## A magnetisation jump located by the wrong condition

**Conventions.** Let $m=(n_\uparrow-n_\downarrow)/n\ge 0$ be the spin polarisation of a three-dimensional metal, with $n$ the electron density. Let $f(m)$ be the free energy per formula unit relative to the state $m=0$. Polarisations are small enough that terms beyond fourth order, apart from logarithms, are dropped. The pressure is fixed, so the stable state is the global minimum of $f$.

### Where the logarithm comes from

In this subsection $\hbar=k_B=1$. Take a contact repulsion $U$ between opposite spins, a density of states $N_F$ per spin and a Fermi velocity $v_F$. A polarisation $m$ splits the two Fermi energies by $\Delta=nm/N_F$ to leading order. For small momentum $q$, a spin-flip particle-hole pair has energy $E=\Delta+v_Fq\mu$, where $\mu$ is the cosine of the angle between $q$ and the electron velocity. Averaging $E/(E-i\omega)$ over $\mu$ gives, for $\omega>0$,

$$\Pi(q,i\omega)=N_F\left[1-\frac{\omega}{v_Fq}\arctan\frac{v_Fq}{\omega+i\Delta}\right],$$

and $\Pi(q,-i\omega)$ is its complex conjugate. The second-order energy density is

$$e_2=-\frac{U^2}{2}\int\frac{d\omega}{2\pi}\int\frac{d^3q}{(2\pi)^3}\,\Pi^2(q,i\omega).$$

Set $w=\omega+i\Delta$ and $s=v_Fq$, and cut the $s$ integral off at $\Lambda$. The square of the arctangent term contains

$$\int_0^\Lambda ds\,\arctan^2\frac{s}{w}=\frac{\pi^2\Lambda}{4}-\pi w\ln\frac{\Lambda}{w}+\text{(powers of }w).$$

The powers of $w$, and the cross term in $\Pi^2$, give powers of $\Delta$ without a logarithm. In the remaining piece, $\pi\omega^2\,w\ln w$, the fourth-order term of the expansion in $\Delta/\omega$ is $\pi\Delta^4/(12\,\omega)$. This expansion holds for $\omega>\Delta$, so the frequency integral yields $(\pi\Delta^4/12)\ln(\Lambda/\Delta)$ to logarithmic accuracy. Including both signs of $\omega$,

$$e_2\ni\frac{U^2N_F^2}{3(4\pi)^2v_F^3}\,\Delta^4\ln\frac{\Delta}{\Lambda}.$$

Since $\Delta\propto m$, this is a term $m^4\ln m$ with a positive coefficient. The constants inside the logarithm join the ordinary quartic term. Keeping this form and sign, and treating the coefficients as parameters, gives the Landau function at $T=0$:

$$f(m)=t\,m^2+v\,m^4\ln m+u\,m^4,\qquad v>0.$$

### The setting

As a stand-in for CoS$_2$ under pressure, take a model ferromagnet whose parameters are all assumed. Its numbers belong to the model, not to the compound. The assumed coefficients are $v=$ 10 meV and $u=$ 10 meV per formula unit, both independent of pressure. The quadratic coefficient is

$$t=a(p-p_0),$$

with assumed slope $a=$ 1 meV/GPa and assumed pressure $p_0=$ 5 GPa. The task is to find the pressure at which ferromagnetism disappears at $T=0$, and the size of the jump in $m$.

### Wrong attempt

**This attempt is wrong, and so is its answer.**

1. As $m\to0$, the term $t\,m^2$ dominates $f$. The state $m=0$ is therefore a local minimum for $t>0$ and is unstable for $t<0$.
2. The transition therefore lies at $t=0$, that is, at $p=p_0$.
3. The polarisation there follows from $f'(m)=0$ with $t=0$:

$$m^3(4v\ln m+v+4u)=0\quad\Rightarrow\quad m_0=e^{-1/4-u/v}.$$

**Wrong answer:** the transition is at 5 GPa, with a jump to $m_0=$ 0.287.

### The symptom

Put the claimed polarisation back into the free energy at $t=0$. With $\ln m_0=-1/4-u/v$,

$$f(m_0)=m_0^4\,(v\ln m_0+u)=-\frac{v}{4}\,m_0^4<0.$$

In the model this is −0.0168 meV per formula unit. The state $m=0$ has $f=0$, so the two states that are supposed to exchange stability have different free energies.

The attempt thus makes the equilibrium free energy itself jump at $p_0$, from $-vm_0^4/4$ on the low-pressure side to zero on the high-pressure side. That is impossible. The minimum of $f$ over $m$ is a continuous function of $t$, because $f$ depends continuously on $t$ and $m$ is confined to a bounded interval. A first-order transition allows a jump in $m$, but not in the minimum of $f$.

### The faulty line

The fault is in step 2. Step 1 establishes where the state $m=0$ is *locally* stable. Step 2 uses this as if it showed where that state is the *global* minimum. At $t=0$ a lower minimum already exists at $m_0$, and by continuity it remains lower for a range of positive $t$. Step 3 solves its equation correctly, but at the wrong value of $t$.

### The mended derivation

Two states coexist when their free energies are equal and each is a minimum. With the paramagnet at $f=0$, the conditions on the ferromagnet are

$$f(m)=0,\qquad f'(m)=0,\qquad m>0.$$

To solve them and check the global minimum at the same time, write $x=m^2$ and divide by $x$:

$$g(x)=\frac{f}{x}=t+u\,x+\frac{v}{2}\,x\ln x .$$

For $x>0$ the signs of $f$ and $g$ agree. The derivatives are

$$g'(x)=u+\frac v2(\ln x+1),\qquad g''(x)=\frac{v}{2x}>0,$$

so $g$ has a single minimum, at $\ln x_1=-1-2u/v$. Its value is

$$g(x_1)=t+x_1\left(u-\frac v2-u\right)=t-\frac v2x_1 .$$

If $t>vx_1/2$, then $f>0$ for every $m>0$ and the paramagnet is stable. If $t<vx_1/2$, some polarised state has $f<0$ and the ferromagnet is stable. The transition is therefore at

$$\boxed{\,m_1=e^{-1/2-u/v},\qquad t_1=\frac v2\,m_1^2=\frac v2\,e^{-1-2u/v}>0\,}$$

The polarisation jumps between zero and $m_1$ while the quadratic coefficient is still positive. In a small field $h$, which adds $-hm$ to $f$, the paramagnet has linear susceptibility $1/(2t)$. This is finite at $t_1$.

**The same slip at the other end.** One might instead place the transition where the ferromagnetic minimum disappears, the spinodal. For $m>0$, stationarity reads

$$\frac{f'}{2m}=t+m^2\left(2v\ln m+\frac v2+2u\right)=0 .$$

The left side is smallest at $m_s=e^{-3/4-u/v}$, where it equals $t-vm_s^2$. Polarised stationary states therefore exist up to

$$t_s=v\,m_s^2=2e^{-1/2}\,t_1 .$$

At this point $f(m_s)=+vm_s^4/4>0$. The ferromagnet has already lost to the paramagnet, and the spinodal marks the end of its metastability.

The coexistence conditions $f=f'=0$ at $m>0$ select one of the three curves of $f(m)$ plotted here for $T=0$, with $v=$ 10 meV and $u=$ 10 meV held fixed. At $t=0$ the polarised minimum lies well below the paramagnet, and at $t=t_1$ it just touches $f=0$, at $m_1=$ 0.223. At $t=t_s$ the minimum has flattened into a horizontal inflection above zero.

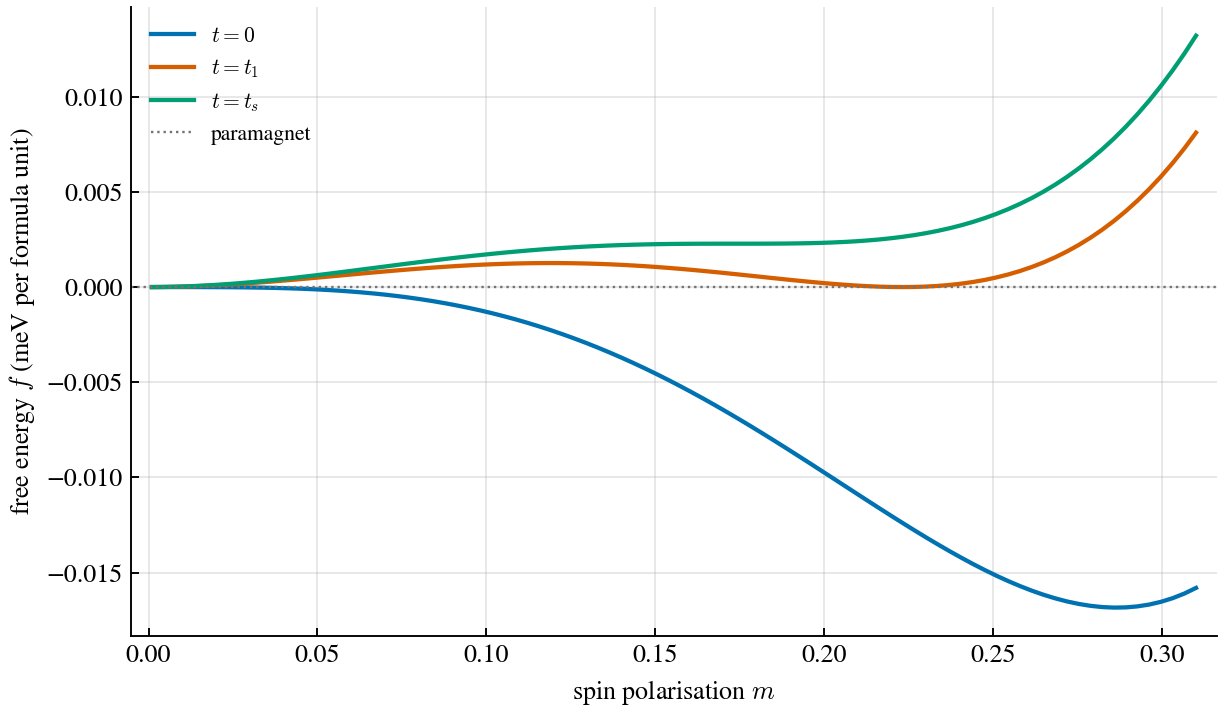

### The size of the error

The transition pressure is $p_1=p_0+t_1/a$. The three conditions give the following values in the model.

| Condition | $t$ (meV) | $p$ (GPa) | $m$ | $f(m)$ (meV) |
|---|---|---|---|---|
| $t=0$ (wrong) | 0 | 5.000 | 0.287 | −0.0168 |
| $f=f'=0$ (correct) | 0.249 | 5.249 | 0.223 | 0 |
| Spinodal (wrong) | 0.302 | 5.302 | 0.174 | 0.00228 |

The attempt places the transition too low by 0.249 GPa. Its jump is too large by the factor $m_0/m_1=e^{1/4}$, an excess of 28.4%. The spinodal places the transition too high by 0.0530 GPa, and its polarisation is too small by the factor $e^{-1/4}$.

The volume jump inherits the error. At fixed pressure $f$ is a difference of Gibbs free energies, so its pressure derivative is a difference of volumes. Because $f'(m_1)=0$, the change of $m$ with pressure does not contribute:

$$V_{\rm ferro}-V_{\rm para}=\frac{\partial f}{\partial p}\bigg|_{m_1}=a\,m_1^2 .$$

This is 0.00798 Å$^3$ per formula unit. Using $m_0$ instead gives 0.0132 Å$^3$, too large by the factor $e^{1/2}$.

### Temperature and the tricritical point

At $T>0$ the frequency integral becomes a sum over $\omega_j=2\pi jk_BT/\hbar$ with integer $j$. The factor $\omega^2$ removes the $j=0$ term from the arctangent-squared contribution. The sum of $1/\omega_j$ then starts at a frequency proportional to $T$, so the quartic coefficient stays finite as $m\to0$, with $\ln T$ in place of $\ln m$. A model function that joins the two limits is

$$f=t\,m^2+u\,m^4+\frac v2\,m^4\ln(m^2+\theta^2),\qquad \theta=\frac{T}{T_0},$$

with an assumed scale $T_0=$ 200 K. Thermal corrections to the quadratic term are included in $t$. The condition for the minimum of $g=f/x$ is now

$$g'(x)=u+\frac v2\ln(x+\theta^2)+\frac v2\,\frac{x}{x+\theta^2}=0 .$$

The left side increases with $x$, and at $x=0$ it equals $u+v\ln\theta$. A solution with $x>0$ therefore exists if and only if $\theta<\theta_{\rm tc}$, where

$$\theta_{\rm tc}=e^{-u/v},\qquad T_{\rm tc}=T_0\,e^{-u/v}.$$

Below $T_{\rm tc}$ the transition is first order. Eliminating the logarithm from $g=g'=0$ gives its position:

$$t_1(\theta)=\frac v2\,\frac{x_1^2}{x_1+\theta^2}>0 .$$

For $\theta\ge\theta_{\rm tc}$ the minimum of $g$ lies at $x=0$, and the transition is continuous at $t=0$. Step 2 of the attempt is then correct, because no separate polarised minimum competes with the paramagnet.

In the model $T_{\rm tc}=$ 73.6 K. At $T=$ 50 K the jump is to $m=$ 0.182. With the slope $a$ unchanged, the transition lies 0.0575 GPa above the pressure at which $t$ vanishes at that temperature. This is the error of the $t=0$ condition there, compared with 0.249 GPa at $T=0$. It vanishes at the tricritical point, where $x_1\to0$.